# Sign change of the unpaired electron's orbital in pseudorotation

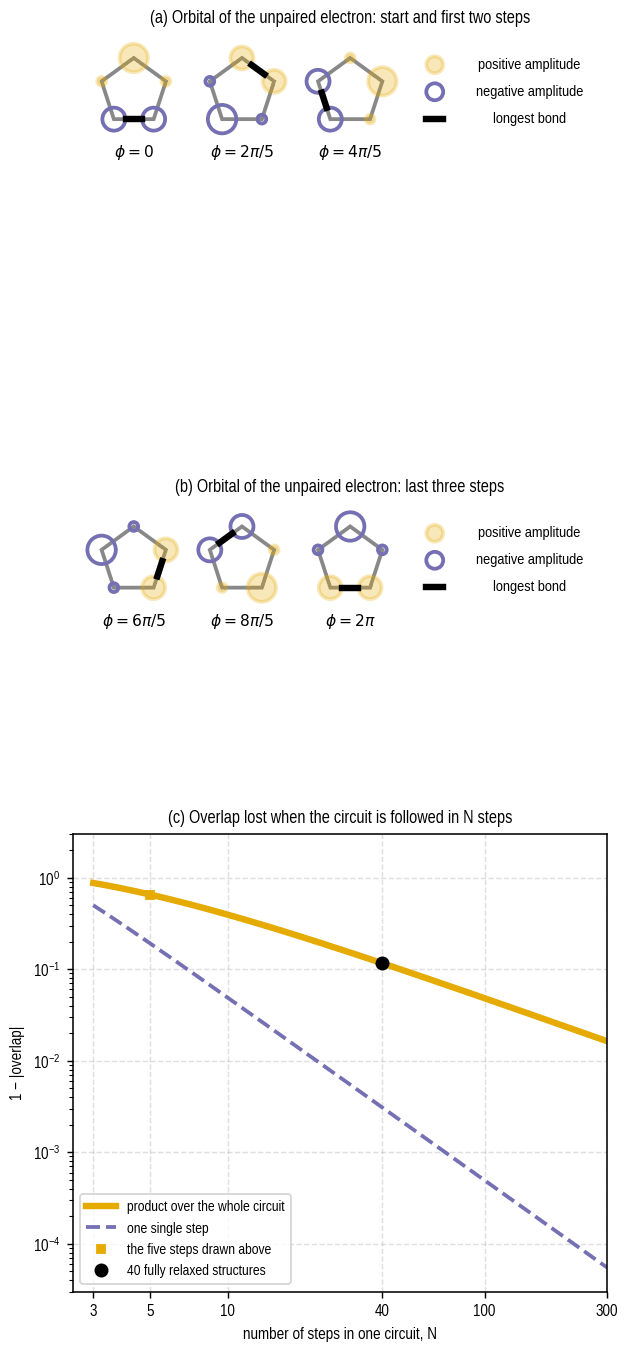

In the cyclopentadienyl radical, three π electrons share a degenerate pair of orbitals. A Jahn–Teller distortion splits the pair, leaving one electron unpaired in the upper orbital. The example follows this electron in a Hückel model with elastic σ bonds and no electron repulsion. The phase $\phi$ specifies which bonds are long and which short; increasing it by $2\pi$ completes one circuit of pseudorotation.

**Path of the orbital.** The centre of the positive region can be followed through panels (a) and (b). It starts on the top atom, lies next at the middle of a bond, then on an atom again, moving clockwise by half a bond per step. Five such steps carry it halfway round the ring. The black bar is by then back at its starting place, but a comparison of the first and last drawings shows what has happened to the circles. The electron's orbital needs a second circuit to recover its sign.

The bar always joins two atoms of equal amplitude and like sign. The unpaired electron's orbital is bonding there, while its doubly occupied partner is antibonding, so this bond is the one most weakened by the missing electron.

**Sign and step size.** Within the degenerate pair, the orbital turns by $\phi/2$. For $N$ equal steps, neighbouring orbitals therefore overlap by $\cos(\pi/N)$. If the starting orbital is used again to close the circuit, the product of overlaps is

$$P_N=-\cos^N(\pi/N).$$

Each intermediate orbital enters twice, so its arbitrary sign cancels and the minus sign belongs to the circuit. Three steps are the fewest that reveal it: with two, successive orbitals are orthogonal and the product vanishes.

Panel (c) shows how the magnitude approaches one. At large $N$ a single step loses $\pi^2/(2N^2)$, and $N$ steps together lose about $\pi^2/(2N)$. The vertical distance between the curves at $N=100$ confirms this accumulation: it spans two decades, a factor of 100. Continuing the solid curve's final slope beyond the right edge puts a 1% loss near $N=500$. The loss measures the coarseness of the steps; the sign is the same for every $N$ drawn.

The black point comes from structures in which all bonds were relaxed, allowing the other π levels to mix in. Its position relative to the solid curve shows how little this mixing alters the overlap product.

**Consequence for the nuclei.** The circuit is a sequence of fixed geometries, not a trajectory; for typical parameters of this model, zero-point motion is not confined to the trough. In the linear vibronic problem the sign still matters: a single-valued total wavefunction requires the nuclear factor to change sign along with the real electronic one, which gives half-odd-integer quantum numbers for pseudorotation.